Eccentricity penalty on a thin circular spreader

Dear Clara,

Moving your sensor chip from the centre of its round plate to a distance r₀ raises its spreading resistance by

ΔR = [s² − ln(1 − s²)] / (2πkt),  s = r₀/b,

where b is the plate radius, t its thickness and k its conductivity. Three functions suffice to prove this, and they also show that the chip radius a drops out of ΔR.

PREMISES AND CONVENTIONS

The state is steady and k is constant. The plate is thin in this sense: its temperature T is taken as uniform through the thickness. The chip is a disc that delivers the power Q uniformly over its area πa². Heat leaves the plate with the uniform flux Q/(πb²) over the whole plate area, and the edge is insulated. The chip lies inside the plate, so a + r₀ ≤ b.

Uniform removal fixes temperature differences but no absolute level, so the resistance needs a reference. I use

R = (mean T under the chip − mean T of the plate) / Q.

Measure lengths in units of b and write ε = a/b. Let ρ be the distance from the plate centre, and φ the angle from the direction of the chip. With T = (Q/2πkt) g + constant, the heat balance of a plate element becomes

∇²g = 2 − 2/ε² under the chip,
∇²g = 2 elsewhere,
∂g/∂ρ = 0 at ρ = 1.

THE SMALLEST MODEL: THREE FUNCTIONS

Take 0 < s < 1 first. Let d be the distance from the chip centre, and d* the distance from the image point, which lies outside the plate on the same ray at ρ = 1/s. The three functions are

u₁ = ln(1/d) outside the chip,
u₁ = ln(1/ε) + (1 − d²/ε²)/2 under the chip;
u₂ = ln(1/d*);
u₃ = ρ².

The two forms of u₁ agree in value and slope at d = ε. Under the chip ∇²u₁ = −2/ε², and outside it ∇²u₁ = 0. So u₁ carries the chip's heat. The function u₂ has no source inside the plate, and u₃ has the constant Laplacian 4. Try

g = u₁ + B u₂ + C u₃

with two unknown numbers B and C. Two points of the rim are enough to find them. At the rim point nearest the chip (φ = 0) the outward slopes of u₁, u₂ and u₃ are −1/(1 − s), s/(1 − s) and 2. At the opposite point (φ = π) they are −1/(1 + s), −s/(1 + s) and 2. Zero slope of g at both points means

1 − Bs = 2C(1 − s),
1 + Bs = 2C(1 + s).

The sum of the two equations gives C = 1/2. Their difference gives B = 2C = 1.

Both values pass a test that was not used to find them. First, C = 1/2 gives ∇²(C u₃) = 2, which is the required uniform removal. Second, the rest of the rim is insulated too. On the rim d² = 1 + s² − 2s cos φ and d* = d/s, so the slopes of u₁ and u₂ add up to

−[(1 − s cos φ) + (s² − s cos φ)]/d² = −1

at every angle, and u₃/2 contributes +1.

Hence g = u₁ + u₂ + ρ²/2 solves the full problem. Any other solution differs from it by a function w with ∇²w = 0 and zero rim slope. For such a function the integral of |∇w|² over the plate vanishes, so w is a constant, and a constant cancels in R.

None of the three functions can be dropped from this set when s > 0. Without u₁ there is no chip, and without u₃ there is no removal. Without u₂ the two rim equations would demand 2C(1 − s) = 2C(1 + s) = 1, which is a contradiction.

FROM THE FIELD TO THE RESISTANCE

We need the mean of each function over the chip and over the plate.

For u₁, note that it is the average of ln(1/|x − y|) over all points y of the chip. The average of ln(1/|x − y|) over all points x of the plate is a function V(y) with ∇²V = −2. It has circular symmetry, and its value at the centre is the integral of 2ρ ln(1/ρ) from 0 to 1, which is 1/2. So V = (1 − |y|²)/2. The chip mean of |y|² is s² + ε²/2. Therefore

u₁: chip mean ln(1/ε) + 1/4,
    plate mean (1 − s² − ε²/2)/2.

For u₂, the mean-value theorem for harmonic functions applies to both discs, and each mean equals the value at the disc's centre:

u₂: chip mean ln s − ln(1 − s²),
    plate mean ln s.

For the last function,

ρ²/2: chip mean s²/2 + ε²/4,
      plate mean 1/4.

Subtract the plate means from the chip means and add the three differences:

2πkt R = ln(1/ε) − 1/2 + ε²/2 + s² − ln(1 − s²).

For s = 0 the function u₂ is not needed. The field u₁ + ρ²/2 already has zero rim slope, and its means give the same formula with s = 0. The chip radius enters through the first three terms, and these do not contain s. The difference R(s) − R(0) is the penalty stated at the top, for every chip radius with s + ε ≤ 1.

If your sensor element sits at the chip's centre and reads the plate temperature there, the penalty is the same. At that point g exceeds its chip mean by (1 − ε²)/4, which does not depend on s.

COMPARISON WITH THE GENERAL MODE EXPANSION

The image point was a guess that worked. The general method needs no guess, since it expands the field in angular modes. Near the rim, outside the chip,

u₁ = −ln ρ + Σ (1/m)(s/ρ)^m cos mφ,  m = 1, 2, 3, …

Its rim slope is −1 − Σ s^m cos mφ. The function ρ²/2 cancels the −1. The remaining slope is cancelled by a source-free field Σ c_m ρ^m cos mφ with m c_m = s^m, so c_m = s^m/m. This field has zero plate mean. By the mean-value theorem its chip mean is its value at ρ = s, φ = 0:

Σ s^(2m)/m = −ln(1 − s²).

That is the logarithm of the three-function model, so the single image point sums all the modes. The s² in the penalty comes from u₁ and ρ²/2, half from each. Every term of the series is positive, so a truncated sum falls short of the full penalty. At s = 0.50 the bracket s² − ln(1 − s²) builds up like this:

one mode: 0.50000
two modes: 0.53125
three modes: 0.53646
all modes: 0.53768

With one mode the bracket is 2s². Since the first term of the series is s² and the others are positive, the rim's share of the penalty, −ln(1 − s²), exceeds the share s² for every s > 0.

NUMBERS FOR A MODEL PLATE

Take a model metal plate with an assumed conductivity of 200 W/(m K), radius 40 mm and thickness 2 mm. The chip has radius 3 mm and dissipates 10 W. The numbers below belong to this model.

At the centre the chip has R(0) = 0.833 K/W. Moved out by 20 mm, it has R = 1.05 K/W. The penalty is 0.214 K/W, or 25.7 percent of the central value. At the stated power the chip's mean excess over the plate mean grows by 2.14 K.

Other positions give:

s = 0.25: bracket 0.127, ΔR = 0.0505 K/W
s = 0.50: bracket 0.538, ΔR = 0.214 K/W
s = 0.75: bracket 1.39, ΔR = 0.553 K/W
s = 0.90: bracket 2.47, ΔR = 0.983 K/W

HOW FAR MAY THE CHIP MOVE?

Suppose you allow a penalty of at most ΔR_max. Put p = 2πkt ΔR_max and u = 1 − s². The condition s² − ln(1 − s²) = p becomes 1 − u − ln u = p, or u e^u = e^(1 − p). With Lambert's function W, defined by W(x) e^W(x) = x and taken positive for x > 0,

s_max = √[1 − W(e^(1 − p))].

The penalty's derivative with respect to s is proportional to 2s + 2s/(1 − s²), which is positive for 0 < s < 1. So every smaller displacement also meets the limit. For ΔR_max = 0.1 K/W the model plate gives s_max = 0.349, a displacement of 14.0 mm. The whole chip still fits on the plate there.

IF YOUR REFERENCE THERMOMETERS SIT ON THE RIM

Thermometers spaced evenly around the edge approximate the rim mean of T, not the plate mean, and the penalty then changes. On the rim d* = d/s, so u₂ = u₁ + ln s. The rim mean of u₂ is its value at the plate centre, ln s, so the rim mean of u₁ is zero. The rim value of ρ²/2 is 1/2. None of this depends on s except ln s, which cancels against the same term in the chip mean of u₂. What remains is

ΔR_rim = [s²/2 − ln(1 − s²)] / (2πkt).

For the displacement of 20 mm this is 0.164 K/W, smaller than ΔR by s²/(4πkt).

Measured against the rim mean, the penalty is smaller than against the plate mean at every displacement r₀ > 0, as the two curves show for the model plate with k = 200 W/(m K), b = 40 mm and t = 2 mm. Both curves steepen towards the edge, and they end at r₀ = 37 mm, where the chip of radius 3 mm touches the rim.

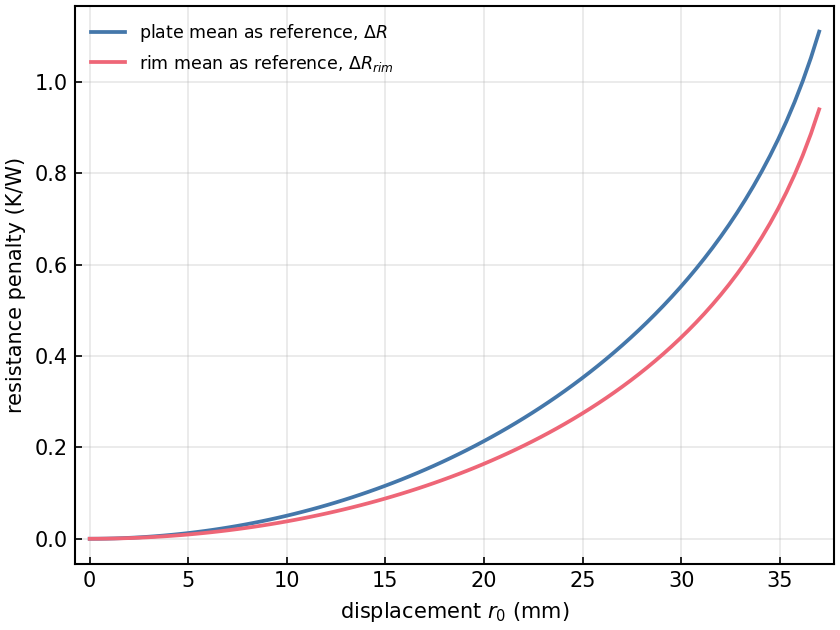

This version gives you a way to find k without knowing the chip radius. Measure the chip mean minus the rim mean at the centre and at r₀, with the same power. If the second difference exceeds the first by δ, then

k = Q [s²/2 − ln(1 − s²)] / (2πt δ).

A made-up reading of δ = 1.8 K, with the power and dimensions above, would give k = 182 W/(m K).

Yours,
Martin